# Ioffe–Regel limit of a low-carrier amorphous film

**Question.** I take a model amorphous Cu–Ti film with a given resistivity of 200 µΩ cm, hence $\sigma=1/\rho=$ 5000 S/cm. By what factor can $\rho$ rise, at fixed carrier density, before the mean free path $l$ has shrunk to the site spacing $a$?

**Premises.**

- $a^3$ is the volume per site, with an assumed $a=$ 3 Å.
- There are $Z$ conduction electrons per site, so $n=Z/a^3$. I assume a low-carrier film with $Z=$ 0.1. This is a parameter of the model, not a property of the alloy.
- The electrons are degenerate, with twofold spin, an isotropic band, one spherical Fermi surface and an isotropic $l$.
- My convention for the Ioffe–Regel limit is $l=a$, put into the Boltzmann conductivity. The alternative convention $k_Fl=1$ is treated separately below.

## Attempt 1: WRONG, kept to locate the slip

At fixed density $\sigma$ is proportional to $l$, so

$$\frac{l}{a}=\frac{\sigma}{\sigma_{IR}},$$

where $\sigma_{IR}$ is the conductivity at $l=a$. For the limit I take the metallic number

$$\sigma_{IR}=\frac{1}{(3\pi^2)^{1/3}}\,\frac{e^2}{\hbar a}\qquad\text{(wrong for this film)},$$

which is 2620 S/cm. This gives $l=$ 5.72 Å. The resistivity could then rise by a factor of 1.91, up to a ceiling of 381 µΩ cm.

**Wrong answer: a factor of 1.91.**

## Symptom

I put this $l$ back into the Boltzmann conductivity $\sigma=e^2k_F^2l/(3\pi^2\hbar)$, with $k_F=(3\pi^2n)^{1/3}$ taken from the film's own density. It returns 1080 S/cm, whereas I started from 5000 S/cm. A mean free path extracted from a conductivity must reproduce that conductivity, so the density used in the extraction was not the film's.

## Faulty line

The proportionality $\sigma\propto l$ is sound at fixed $n$. The fault is the line for $\sigma_{IR}$: its prefactor belongs to $Z=1$. I had combined the conductivity of one film with the limit of another whose Fermi surface is larger.

## Mended derivation

At low temperature the Boltzmann conductivity is an integral over the Fermi surface. With $v_x=v\cos\theta$ and $l=v\tau$,

$$\sigma=\frac{2e^2}{(2\pi)^3}\int\frac{dS}{\hbar v}\,v_x^2\,\tau
=\frac{2e^2l}{(2\pi)^3\hbar}\,2\pi k_F^2\int_0^\pi\cos^2\theta\,\sin\theta\,d\theta .$$

The speed has cancelled. The angular integral is $2/3$, so

$$\sigma=\frac{e^2k_F^2\,l}{3\pi^2\hbar}.$$

Counting the occupied states gives the density:

$$n=\frac{2}{(2\pi)^3}\,\frac{4\pi k_F^3}{3}=\frac{k_F^3}{3\pi^2},
\qquad k_Fa=(3\pi^2Z)^{1/3}.$$

Now I set $l=a$ and keep $Z$:

$$\boxed{\sigma_{IR}=\frac{Z^{2/3}}{(3\pi^2)^{1/3}}\,\frac{e^2}{\hbar a}}$$

The numerical prefactor is 0.323. For the film, $\sigma_{IR}=$ 565 S/cm and

$$l=\frac{3\pi^2\hbar\,\sigma}{e^2k_F^2},$$

which is 26.5 Å. The resistivity can rise by a factor of 8.85, up to 1770 µΩ cm.

**Corrected answer: a factor of 8.85.**

## The other convention

Setting $k_Fl=1$ instead gives

$$\sigma_1=\frac{e^2k_F}{3\pi^2\hbar},\qquad
\frac{\sigma_{IR}}{\sigma_1}=k_Fa=(3\pi^2Z)^{1/3}.$$

This ratio also depends on density. I add an assumed still more dilute case, $Z=$ 0.01, at the same $a$:

| $Z$ | $\sigma_{IR}$ at $l=a$ (S/cm) | $\sigma_1$ at $k_Fl=1$ (S/cm) | $\sigma_{IR}/\sigma_1$ |
|---|---|---|---|
| 1 | 2620 | 848 | 3.09 |
| 0.1 | 565 | 393 | 1.44 |
| 0.01 | 122 | 183 | 0.667 |

The two conventions coincide at $Z=1/(3\pi^2)$. Below that density the order reverses: as $l$ shrinks, $k_Fl=1$ is reached before $l=a$. So the factor of 3.09 between the conventions at $Z=1$ cannot be carried over to low density either.

The plot below shows both limiting conductivities against $Z$, with the site spacing held at $a=$ 3 Å. The $l=a$ curve is the steeper one and crosses the $k_Fl=1$ curve at $Z=$ 0.0338, lying above it at higher density and below it at lower density.

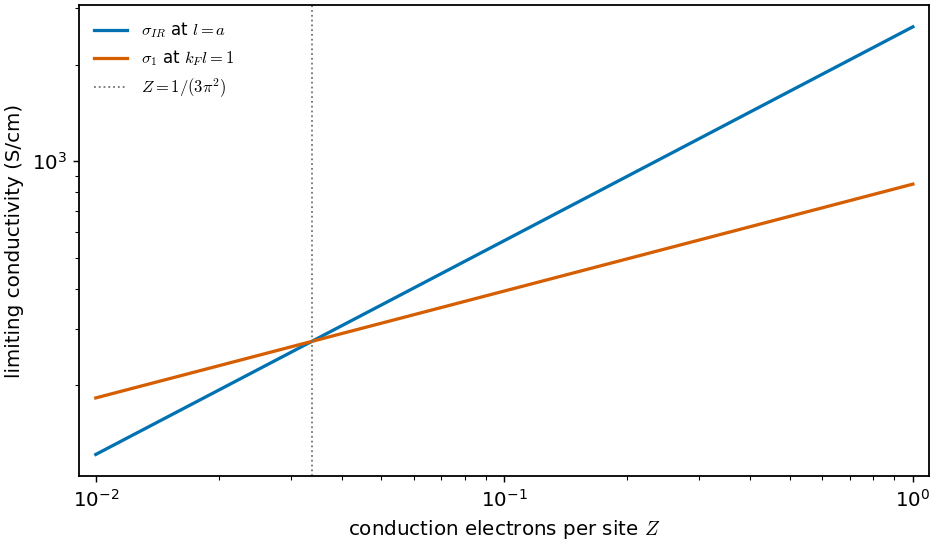

## Size of the error

The wrong and correct mean free paths are related by

$$\frac{l_{\text{wrong}}}{l}=Z^{2/3}.$$

For the model Cu–Ti film at 200 µΩ cm this ratio is 0.215. Attempt 1 therefore makes the mean free path, the permitted rise and the resistivity ceiling too small by a factor of 4.64, an error of 78.5 percent. At this carrier density, any resistivity between 381 and 1770 µΩ cm would be wrongly classed as $l<a$.